# Appendix: How an outgassing blister under a glass sheet responds to a changed condition

## Question

A thin glass sheet is held on a rigid carrier by a weak laser-release layer. Gas from the layer collects in a circular blister between sheet and carrier, and the blister spreads until it arrests. How do its radius, pressure and height at arrest respond if one of the following is changed?

1. The sheet is half as thick.
2. The blister holds twice as much gas.
3. The debond energy is a quarter as large.
4. The temperature is higher, and is later brought back.
5. The space outside the sheet is at a finite pressure instead of vacuum.

## Model and conventions

The blister has radius $a$ and central height $w_0$. It holds $n$ moles of ideal gas at temperature $T$; $R$ is the gas constant. The sheet is a thin elastic plate, clamped at $r=a$, in small deflection and free of residual stress. Its bending stiffness is $D=Eh^3/[12(1-\nu^2)]$, with thickness $h$, Young's modulus $E$ and Poisson ratio $\nu$. The gas pressure $p$ is the only load in vacuum, and the gas volume is the volume under the deflected sheet.

The debond energy $\Gamma$ is the energy needed per unit of newly separated area. It is constant along the front. Separated faces do not rejoin. Growth is slow and isothermal, and starts from a radius well above $h$ but below the arrest radius.

## The arrest radius

The plate equation $D\nabla^4 w=p$ with clamped edges gives

$$w(r)=w_0\left(1-\frac{r^2}{a^2}\right)^2,\qquad w_0=\frac{p\,a^4}{64D},\qquad V=\frac{\pi a^2w_0}{3}.$$

The bending energy of this shape is $32\pi Dw_0^2/(3a^2)$, which equals $pV/2$. Up to a constant, the free energy of sheet and gas is therefore

$$\mathcal F=\frac{32\pi Dw_0^2}{3a^2}-nRT\ln\frac{V}{V_{\rm ref}},$$

where $V_{\rm ref}$ is a fixed reference volume. Equilibrium with respect to $w_0$ at fixed $a$ requires $pV=nRT$, or

$$w_0=a\sqrt{\frac{3nRT}{64\pi D}}.$$

The bending energy is then $nRT/2$, whatever the radius, while $V$ grows as $a^3$. The energy released per unit of new area is

$$G=-\frac{1}{2\pi a}\frac{d\mathcal F}{da}=\frac{3nRT}{2\pi a^2}.$$

$G$ falls as the blister spreads. Growth continues while $G>\Gamma$ and stops at $G=\Gamma$:

$$\boxed{a_*=\sqrt{\frac{3nRT}{2\pi\Gamma}}}$$

Inserting this condition into the plate relations gives the pressure and height at arrest,

$$p_*=\frac{8\sqrt{2D\Gamma}}{a_*^2},\qquad w_*=\frac{a_*^2}{8}\sqrt{\frac{2\Gamma}{D}}.$$

## Prediction by reasoning

**Thinner sheet.** The radius stays the same. A more flexible sheet makes the volume larger and the pressure smaller, but leaves the product $pV=nRT$ unchanged, and this product sets $G$. Halving $h$ divides $D$ by 8. The pressure therefore falls by the factor $2^{3/2}$, and the height rises by the same factor.

**More gas.** The radius rises, by $\sqrt2$ for twice the gas. The pressure at arrest nevertheless falls to one half, because $p_*\propto1/a_*^2$ at fixed $D$ and $\Gamma$. The height doubles.

**Lower debond energy.** The front needs less energy and runs further. With $\Gamma$ divided by 4, the radius doubles. The pressure varies as $\Gamma^{3/2}$ and falls by a factor of 8; the height varies as $\Gamma^{-1/2}$ and doubles.

**Higher temperature.** At fixed $n$ and $\Gamma$, the radius rises as $\sqrt T$. Cooling does not reverse this, since the separated faces do not rejoin. At fixed radius $G\propto T$, so cooling takes $G$ below $\Gamma$ and the front stays where it is. Pressure and height then both fall as $\sqrt T$.

**Outside pressure.** Let the outside pressure be $p_0$ throughout growth, and let $q=p-p_0$ be the pressure difference that bends the sheet. Part of the gas pressure now balances $p_0$, so the radius must be smaller than in vacuum. Stiffness also returns to the problem: a flexible sheet encloses more volume, and more work is done against $p_0$.

To find the size of this effect, add $p_0V$ to $\mathcal F$. The plate relations keep their form with $q$ in place of $p$, and the energy release rate becomes

$$G=\frac{3qV}{2\pi a^2}=\frac{32Dw_0^2}{a^4}.$$

The gas law and the plate relation make $q(q+p_0)$ proportional to $a^{-6}$. Hence $(qa^2)(qa^2+p_0a^2)$ is proportional to $a^{-2}$. As $a$ grows this product falls, which requires $qa^2$ to fall. Since $G\propto(qa^2)^2$, $G$ falls too, and the front again arrests at $G=\Gamma$.

At arrest $qa^2=p_*a_*^2$, where the starred values are those in vacuum. With $x=a^2/a_*^2$, the gas law $(p_0+q)V=nRT$ becomes

$$x+\frac{p_0}{p_*}x^2=1,\qquad x=\frac{2}{1+\sqrt{1+4p_0/p_*}}.$$

Thus $x<1$ for any $p_0>0$. A thinner sheet has a smaller $p_*$, which makes $x$ smaller still. Thinning leaves the arrest radius unchanged in vacuum but reduces it under outside pressure.

## Prediction by calculation

The reference state has $n=$ 2 × 10⁻⁹ mol, $T=$ 300 K and $h=$ 0.2 mm, with vacuum outside. The model sheet has an assumed Young's modulus of 70 GPa and an assumed Poisson ratio of 0.2; the release layer has an assumed debond energy of 0.1 J/m². All results below belong to this model.

The reference radius follows from the boxed formula:

$$a_*=\sqrt{\frac{3nRT}{2\pi\Gamma}}=4.88\ \text{mm}.$$

The stiffness is 0.0486 N m, which gives a pressure of 33.1 kPa and a height of 6.04 µm.

Each row below changes the reference state as stated. The hot case is at 400 K, the thin sheet measures 0.1 mm, and the outside pressure, where present, is 100 kPa. The pressure column gives the difference across the sheet, which equals the gas pressure in vacuum.

| State | Radius (mm) | Pressure difference (kPa) | Height (µm) |
|---|---:|---:|---:|
| Reference | 4.88 | 33.1 | 6.04 |
| Half the thickness | 4.88 | 11.7 | 17.1 |
| Twice the gas | 6.90 | 16.6 | 12.1 |
| A quarter of the debond energy | 9.76 | 4.14 | 12.1 |
| Hot | 5.64 | 24.8 | 8.05 |
| Hot, then back at the reference temperature | 5.64 | 21.5 | 6.97 |
| Outside pressure | 3.21 | 76.4 | 2.62 |
| Outside pressure and half the thickness | 2.62 | 40.6 | 4.93 |

In every row the height is less than one fifth of the sheet thickness.

Heating multiplies the radius by 1.15, the square root of the temperature ratio. After cooling, the blister keeps this larger radius, although a blister grown entirely at the reference temperature would have stopped at 4.88 mm. For fixed $n$ and $\Gamma$, the highest temperature reached therefore sets the final radius.

For the outside pressure, $p_0/p_*=$ 3.02, so $x=$ 0.433 and the radius is multiplied by $\sqrt x=$ 0.658. With the thinner sheet, $p_0/p_*$ rises to 8.54 and the radius factor falls to 0.537.

Both sheets give the same arrest radius in vacuum, but as the outside pressure rises the radius shrinks, and it shrinks more for the thinner sheet. The figure plots the arrest radius against $p_0$ for sheets 0.2 mm and 0.1 mm thick, with $n=$ 2 × 10⁻⁹ mol, $T=$ 300 K, $\Gamma=$ 0.1 J/m² and the elastic constants of the model sheet held fixed.

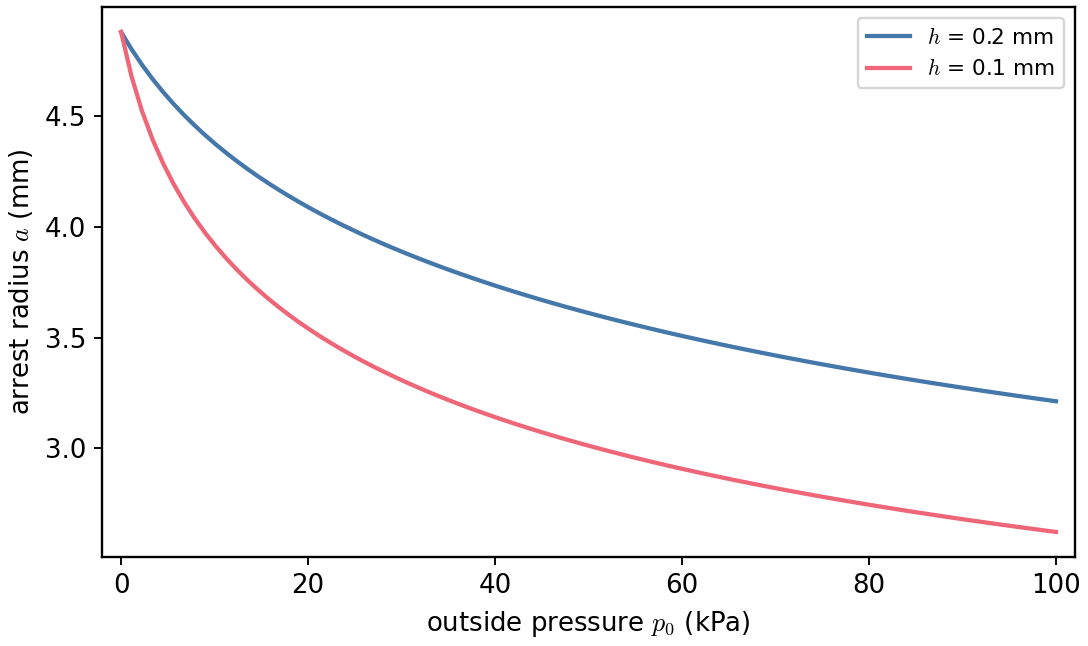

## Answer

In vacuum, the arrest radius rises with the amount of gas and the temperature, falls with the debond energy, and does not depend on sheet thickness. The first three responses follow the square root of $nT/\Gamma$. Outside pressure reduces the radius, and the reduction is greater for the thinner sheet.